## Field-screening length of an oxide-lined mesa

### Statement

A semiconductor mesa of width $m$ and permittivity $\varepsilon_s$ fills $|x|<m/2$. An oxide of thickness $t_{ox}$ and permittivity $\varepsilon_{ox}$ lines both sidewalls, and grounded plates lie at $|x|=b$, where $b=m/2+t_{ox}$. The structure occupies $y\ge 0$. Write $r=\varepsilon_{ox}/\varepsilon_s$.

**Decay constant.** A potential perturbation applied at the end $y=0$ decays into the mesa as $e^{-k_1y}$, provided that it contains the lowest transverse mode. The constant $k_1$ is the smallest positive solution of

$$\tan\!\left(\frac{km}{2}\right)\tan(kt_{ox})=\frac{\varepsilon_{ox}}{\varepsilon_s}. \tag{1}$$

The screening length is $\lambda=1/k_1$.

**Thin-oxide form.** If the potential is taken to vary linearly across the oxide, the decay constant becomes $k_L$, the smallest positive solution of

$$k\tan\!\left(\frac{km}{2}\right)=\frac{\varepsilon_{ox}}{\varepsilon_s\,t_{ox}}. \tag{2}$$

The two constants are ordered as $k_1<k_L<\pi/m$. For $t_{ox}\to0$ at fixed $m$ and $r$, both tend to $\pi/m$, and both obey

$$k=\frac{\pi}{m+2t_{ox}\,\varepsilon_s/\varepsilon_{ox}}+O(t_{ox}^3). \tag{3}$$

**Amplitude.** Let the perturbation at $y=0$ equal $V_0$ across the mesa and fall linearly to zero across each oxide. The lowest mode then has the centreline potential $c_1e^{-k_1y}$ with

$$c_1=\frac{2V_0\,\varepsilon_{ox}\cos(k_1m/2)}{k_1^2\,t_{ox}\,N_1},\qquad N_1=\frac{\varepsilon_s m}{2}+\varepsilon_{ox}t_{ox}B^2,\qquad B=\frac{\cos(k_1m/2)}{\sin(k_1t_{ox})}. \tag{4}$$

### Premises and conventions

1. The structure and the perturbation do not vary along $z$. Both materials are linear, isotropic and uniform.
2. The perturbation potential $\psi(x,y)$ is the difference between two electrostatic states. The two states have the same charge density in the mesa and in the oxide, and the same charge on the interfaces. A mesa that is fully depleted in both states, with fixed dopant, oxide and interface charge, meets this premise.
3. The plates keep their potential, so $\psi=0$ at $|x|=b$.
4. The mesa and its plates extend to $y\to\infty$, and $\psi$ stays bounded there.
5. At the end, $\psi(x,0)=f(x)$ is a given square-integrable function, not identically zero.

Permittivities may be read as relative ones throughout, since a common factor $\varepsilon_0$ cancels from every result. The field is $\mathbf E=-\nabla\psi$.

### Proof

**Step 1: equation for the perturbation.** Gauss's law holds for each of the two states. Subtracting one from the other removes the charge density, which is the same in both. With $\varepsilon(x)$ equal to $\varepsilon_s$ in the mesa and $\varepsilon_{ox}$ in the oxide,

$$\partial_x\big(\varepsilon\,\partial_x\psi\big)+\varepsilon\,\partial_y^2\psi=0. \tag{5}$$

The interface charge cancels in the same way. Hence $\psi$ and $\varepsilon\,\partial_x\psi$ are continuous at $|x|=m/2$.

**Step 2: transverse modes.** Consider the eigenvalue problem

$$(\varepsilon X')'+k^2\varepsilon X=0,\qquad X(\pm b)=0, \tag{6}$$

with $X$ and $\varepsilon X'$ continuous. Multiply by $X$ and integrate over $-b<x<b$. The boundary terms vanish, which leaves

$$\int_{-b}^{b}\varepsilon X'^2dx=k^2\int_{-b}^{b}\varepsilon X^2dx. \tag{7}$$

The left side is positive, because $X'=0$ everywhere together with $X(\pm b)=0$ would give $X=0$. So every eigenvalue $k^2$ is positive, and $k>0$ may be chosen.

Problem (6) is a regular Sturm–Liouville problem with positive, piecewise constant coefficients. By the Sturm–Liouville theorem its eigenvalues are simple and form an increasing sequence $k_1^2<k_2^2<\dots$ without upper bound. Its eigenfunctions $X_n$ are complete and orthogonal with weight $\varepsilon$, and $X_n$ has $n-1$ zeros inside the interval. Define

$$N_n=\int_{-b}^{b}\varepsilon X_n^2\,dx. \tag{8}$$

**Step 3: decay of each mode.** Project the potential on mode $n$ by setting $a_n(y)=\int_{-b}^{b}\varepsilon X_n\psi\,dx$. Equation (5) gives

$$a_n''=\int\varepsilon X_n\,\partial_y^2\psi\,dx=-\int X_n\,\partial_x(\varepsilon\,\partial_x\psi)\,dx. \tag{9}$$

Integrate by parts twice. The terms at the plates vanish because $X_n$ and $\psi$ are zero there. The terms at the interfaces cancel because $X_n$, $\psi$, $\varepsilon X_n'$ and $\varepsilon\,\partial_x\psi$ are continuous. What remains is

$$a_n''=-\int\psi\,(\varepsilon X_n')'\,dx=k_n^2\int\varepsilon X_n\psi\,dx=k_n^2a_n. \tag{10}$$

The solutions are $e^{k_ny}$ and $e^{-k_ny}$. Premise 4 excludes the growing one. Completeness then gives

$$\psi(x,y)=\sum_{n\ge1}c_nX_n(x)e^{-k_ny},\qquad c_n=\frac{1}{N_n}\int_{-b}^{b}\varepsilon X_nf\,dx. \tag{11}$$

**Step 4: the lowest mode.** The structure is symmetric under $x\to-x$ and the eigenvalues are simple, so each $X_n$ is even or odd. In an even mode, the solution of (6) in the mesa is $\cos kx$ up to a factor. In the oxide, the solution that vanishes at the plate is a multiple of $\sin k(b-|x|)$:

$$X=\begin{cases}\cos kx, & |x|\le m/2,\\ B\sin k(b-|x|), & m/2\le|x|\le b.\end{cases} \tag{12}$$

At $x=m/2$ the argument of the sine is $kt_{ox}$. Continuity of $X$ and of $\varepsilon X'$ requires

$$\cos\frac{km}{2}=B\sin kt_{ox},\qquad \varepsilon_s\sin\frac{km}{2}=\varepsilon_{ox}B\cos kt_{ox}. \tag{13}$$

In the second condition a common factor $-k$ has been divided out. Restrict $k$ to the interval $0<k<K$, where $K$ is the smaller of $\pi/m$ and $\pi/(2t_{ox})$. Both $km/2$ and $kt_{ox}$ then lie between 0 and $\pi/2$, so all sines and cosines in (13) are positive. Dividing the second condition by the first gives

$$\varepsilon_s\tan\frac{km}{2}=\varepsilon_{ox}\cot kt_{ox}, \tag{14}$$

which is (1). The left side of (1) is a product of two positive increasing functions on this interval. It rises from 0 at $k=0$ to infinity at $k=K$, so it equals $r$ at one point.

An odd mode has $\sin kx$ in the mesa and $B'\sin k(b-x)$ in the oxide at $x>0$. Its matching conditions are

$$\sin\frac{km}{2}=B'\sin kt_{ox},\qquad \varepsilon_s\cos\frac{km}{2}=-\varepsilon_{ox}B'\cos kt_{ox}. \tag{15}$$

For $0<k<K$ the first condition demands $B'>0$ and the second demands $B'<0$. There is no odd mode in this interval. The root of (1) in $0<k<K$ is therefore the smallest of all the $k_n$, which proves (1).

**Step 5: the second mode.** By Step 2, $X_2$ has one interior zero. An even function with a single zero would have it at $x=0$, where its derivative also vanishes, and such a solution of (6) is identically zero. So $X_2$ is odd. Dividing the conditions (15) gives

$$\tan\frac{km}{2}=-\frac{\tan kt_{ox}}{r}. \tag{16}$$

Let $t_{ox}<m/4$. For $\pi/m<k<2\pi/m$, the angle $kt_{ox}$ then stays below $\pi/2$. The left side of (16) rises from $-\infty$ to 0, while the right side is negative and falls. They meet once, and this root is $k_2$: there is no odd mode below $\pi/m$ by the sign argument of Step 4, and at $k=\pi/m$ the second condition in (15) would need $B'=0$, against the first.

**Step 6: the lowest mode governs the decay.** Let $R$ be the sum (11) without its first term. Orthogonality gives, for $y\ge0$,

$$\int\varepsilon R^2dx=\sum_{n\ge2}c_n^2N_ne^{-2k_ny}\le e^{-2k_2y}\int\varepsilon f^2dx. \tag{17}$$

The same integral for the first term is $c_1^2N_1e^{-2k_1y}$. If $c_1\ne0$, the ratio of $R$ to the first term, measured by the square roots of these integrals, falls at least as fast as $e^{-(k_2-k_1)y}$. The potential thus approaches its first mode.

The field follows the same law. Equation (7) and orthogonality give

$$\int\varepsilon|\nabla R|^2dx=\sum_{n\ge2}2k_n^2c_n^2N_ne^{-2k_ny}. \tag{18}$$

For $y\ge y_0>0$ this is at most $e^{-2k_2(y-y_0)}$ times its value at $y_0$. That value is finite, since the exponentials outweigh the factors $k_n^2$ and $\sum c_n^2N_n$ converges.

The condition $c_1\ne0$ holds whenever $f\ge0$. In (12) with $k=k_1$, both $k_1m/2$ and $k_1t_{ox}$ lie below $\pi/2$, so $X_1>0$ between the plates and the integral for $c_1$ is positive. An odd $f$ has $c_1=0$, and its slowest possible decay is $e^{-k_2y}$.

**Step 7: field of the lowest mode in the mesa.** From $\psi_1=c_1\cos(k_1x)e^{-k_1y}$,

$$E_x=k_1c_1\sin(k_1x)e^{-k_1y},\qquad E_y=k_1c_1\cos(k_1x)e^{-k_1y}. \tag{19}$$

Squaring and adding gives $|\mathbf E|=k_1|c_1|e^{-k_1y}$. The magnitude of this field does not depend on $x$ within the mesa. 

**Step 8: thin-oxide form.** Let the potential fall linearly from its value at the interface to zero at the plate. The normal field in the oxide at $x>0$ is then $\psi(m/2,y)/t_{ox}$, and continuity of the normal displacement reads

$$-\varepsilon_s\,\partial_x\psi\Big|_{x=m/2}=\frac{\varepsilon_{ox}}{t_{ox}}\,\psi(m/2,y). \tag{20}$$

Insert $\psi=\cos(kx)e^{-ky}$. The result is $\varepsilon_sk\sin(km/2)=(\varepsilon_{ox}/t_{ox})\cos(km/2)$, which is (2). Compared with (1), $\tan kt_{ox}$ has been replaced by $kt_{ox}$.

The left side of (2) increases from 0 to infinity on $0<k<\pi/m$, so it has one root $k_L$ there. To compare the roots, use $\tan s>s$ for $0<s<\pi/2$:

$$k_1t_{ox}\tan\frac{k_1m}{2}<\tan(k_1t_{ox})\tan\frac{k_1m}{2}=r. \tag{21}$$

At $k=k_1$ the left side of (2) is still below its right side. Hence $k_1<k_L$, and the thin-oxide form gives a screening length that is too short.

**Step 9: limit and effective width.** Since $\tan(\pi/2-\theta)=1/\tan\theta$, equation (1) is equivalent on $0<k<K$ to

$$\frac{km}{2}=\frac{\pi}{2}-\arctan\!\left(\frac{\tan kt_{ox}}{r}\right). \tag{22}$$

The root satisfies $k<\pi/m$, so $s=kt_{ox}$ tends to 0 with $t_{ox}$. The arctangent vanishes in this limit, and $k_1\to\pi/m$. For small $s$,

$$\arctan\!\left(\frac{\tan s}{r}\right)=\frac{s}{r}+\frac{s^3}{3}\left(\frac1r-\frac1{r^3}\right)+O(s^5). \tag{23}$$

Keeping the linear term gives $k(m/2+t_{ox}/r)=\pi/2+O(t_{ox}^3)$, which is (3). For (2) the argument of the arctangent is $s/r$ instead of $(\tan s)/r$. Its expansion has the same linear term and no quadratic term, so (3) holds for $k_L$ too.

Equation (3) shows what the oxide does: to this order the lined mesa screens like a mesa without oxide whose width is $m+2t_{ox}\varepsilon_s/\varepsilon_{ox}$.

**Step 10: amplitude.** With (12), the norm of the lowest mode is

$$N_1=\varepsilon_s\left(\frac m2+\frac{\sin k_1m}{2k_1}\right)+\varepsilon_{ox}B^2\left(t_{ox}-\frac{\sin2k_1t_{ox}}{2k_1}\right). \tag{24}$$

The product of the two conditions (13) is

$$\varepsilon_s\sin\frac{k_1m}{2}\cos\frac{k_1m}{2}=\varepsilon_{ox}B^2\sin k_1t_{ox}\cos k_1t_{ox}. \tag{25}$$

The two sine terms in (24) therefore cancel, which leaves $N_1$ as in (4).

For the stated $f$, let $s=b-|x|$ be the distance from the plate. In the oxide $f=V_0s/t_{ox}$, and

$$\int_0^{t_{ox}}\frac{s}{t_{ox}}\sin(k_1s)\,ds=\frac{\sin k_1t_{ox}}{k_1^2t_{ox}}-\frac{\cos k_1t_{ox}}{k_1}. \tag{26}$$

The overlap over both halves of the structure is

$$\int\varepsilon X_1f\,dx=2V_0\left[\frac{\varepsilon_s}{k_1}\sin\frac{k_1m}{2}+\frac{\varepsilon_{ox}B\sin k_1t_{ox}}{k_1^2t_{ox}}-\frac{\varepsilon_{ox}B\cos k_1t_{ox}}{k_1}\right]. \tag{27}$$

By the second condition in (13) the first and third terms cancel. By the first condition $B\sin k_1t_{ox}=\cos(k_1m/2)$. Division by $N_1$ gives $c_1$ as in (4). $\blacksquare$

### Numerical illustration

Take a Ga₂O₃ trench Schottky diode with a mesa width of 2000 nm and an Al₂O₃ liner of 100 nm. The static dielectric constant of Ga₂O₃ (space group 12) along $a^*$ is 10.2 at room temperature (compiled value, Gopalan 2020). The model assumes this value for all directions. The liner is given an assumed relative permittivity of 8. The mesa is taken as fully depleted and as long as premise 4 requires. The results are those of this model.

The permittivity ratio is $r=$ 0.784. Solving (1), (2) and (16) numerically, and evaluating (3) without its remainder, gives:

| Quantity | Length in nm |
|---|---|
| $1/k_1$ from (1) | 717.5 |
| $1/k_L$ from (2) | 716.9 |
| $1/k$ from (3) | 717.8 |
| limit $m/\pi$ | 636.6 |
| $1/k_2$ from (16), odd perturbation | 358.3 |

The thin-oxide constant $k_L$ exceeds $k_1$ by 0.072 %. The limit $\pi/m$ exceeds $k_1$ by 12.7 %. For this liner, equation (2) thus lies closer to the full result than the limit does.

How well do the approximations (2) and (3) hold when the liner is made thicker? The plot shows the screening length from (1), (2) and (3), the last without its remainder, against $t_{ox}$ for a fixed mesa width of 2000 nm and a fixed ratio $r=$ 0.784. All three curves rise from the limit $m/\pi$ and nearly coincide for thin liners; for thick ones the thin-oxide form (2) gives too short a length and the effective width (3) too long a one.

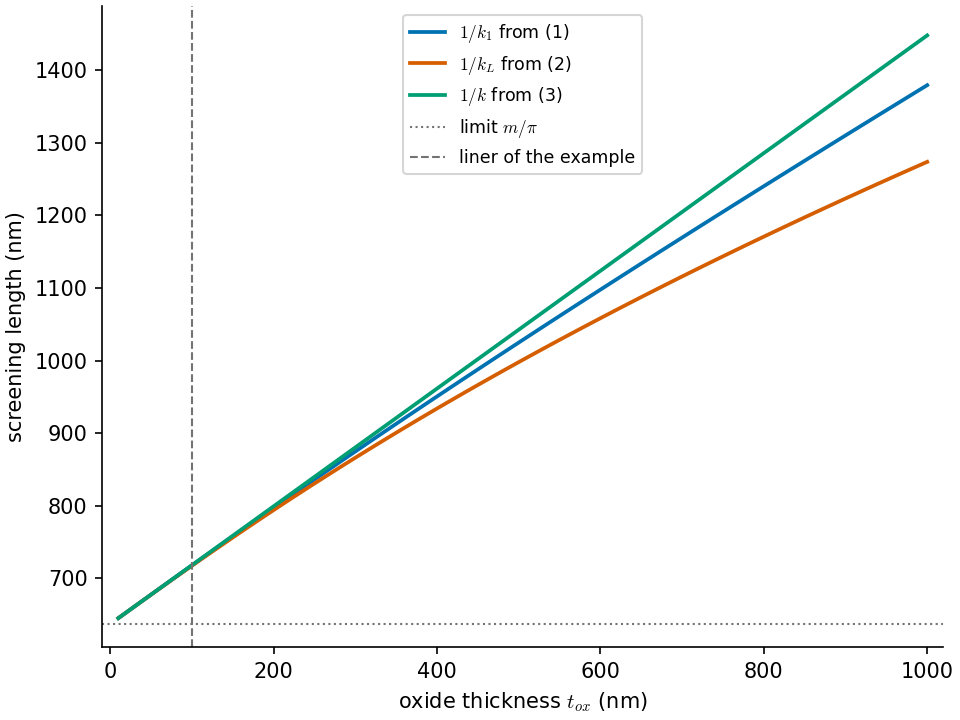

Now let the end of the mesa carry the perturbation $V_0$ of the amplitude statement. Equation (4) gives $c_1/V_0=$ 1.26. The lowest mode on the centreline falls to 1 % of $V_0$ at the depth

$$y=\frac{1}{k_1}\ln\frac{c_1}{pV_0},$$

where $p$ is that fraction. This depth is 3471 nm, and the screening length of the model mesa is $\lambda=$ 717 nm.